# Reading an evaporation flux from mid-column

A liquid evaporates at the bottom of a tube of length $L$, and its vapour diffuses up through a carrier gas that does not dissolve in the liquid. In the steady state the carrier has no net flux: its diffusion down the tube is balanced by the outward flow of the whole gas. With vapour fraction $x$, carrier fraction $y=1-x$, total number density $c$ and diffusivity $D$, the vapour flux $N$ obeys $N=xN-cD\,dx/dz$, or

$$\frac{dy}{dz}=\frac{N}{cD}\,y .$$

For an ideal gas at uniform temperature and pressure, with constant $D$, the carrier fraction therefore grows exponentially with height. The curves show the resulting vapour profiles, scaled between their values $x_0$ at the liquid and $x_L$ at the exit.

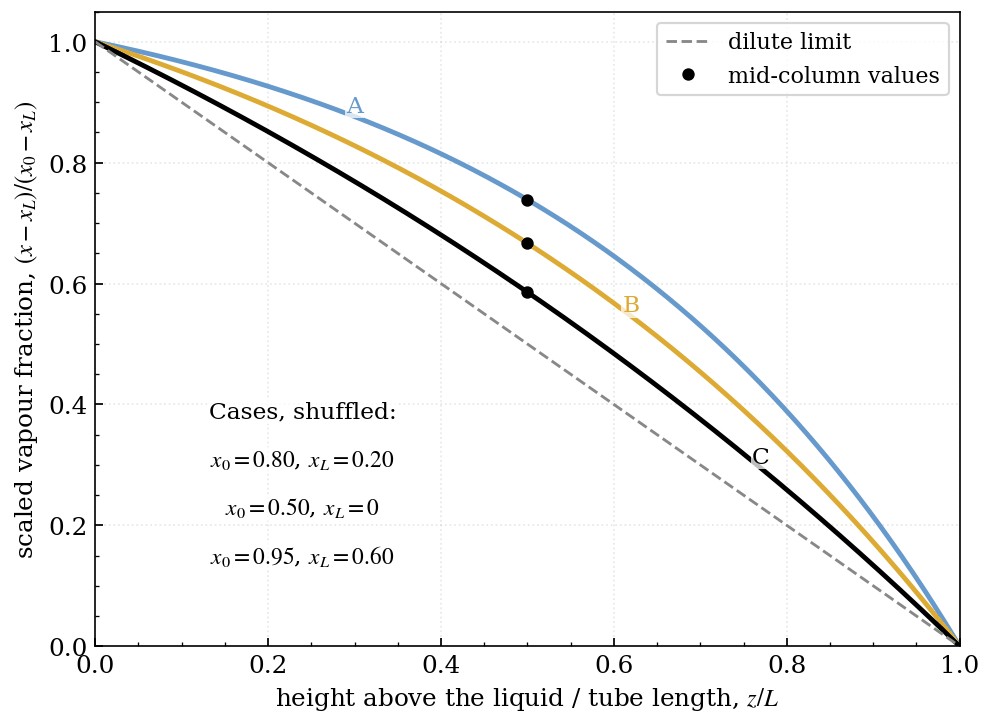

Let $r=(1-x_L)/(1-x_0)$ be the ratio of the carrier fractions at the two ends. Integrating over the tube gives

$$N=\frac{cD}{L}\ln r .$$

At half height, $y$ is the geometric mean of its end values. The scaled vapour fraction there, $m$, is then

$$m=\frac{\sqrt r}{1+\sqrt r},\qquad\text{so}\qquad r=\left(\frac{m}{1-m}\right)^2 .$$

**Test.** The top dot lies at about $m=0.74$, which gives $r\approx(0.74/0.26)^2\approx8.1$. Of the listed cases, only $x_0=0.95$, $x_L=0.60$ fits, with $r=0.40/0.05=8$. The other two dots assign the remaining cases in the same way.

The flux follows too. Since $\ln 8=3\ln 2$, curve A carries three times the flux of the case $x_0=0.50$, $x_L=0$ at equal $cD/L$, although its vapour fraction falls by only 0.35 instead of 0.50. What counts is the factor by which the carrier fraction changes, not the difference.

**A new case.** Take $x_0=0.90$, $x_L=0.60$. Compute $r$, then $m$, and look for the matching dot. The whole scaled profile depends on $r$ alone, so the curve through that dot is already the answer, and its flux is the same as well.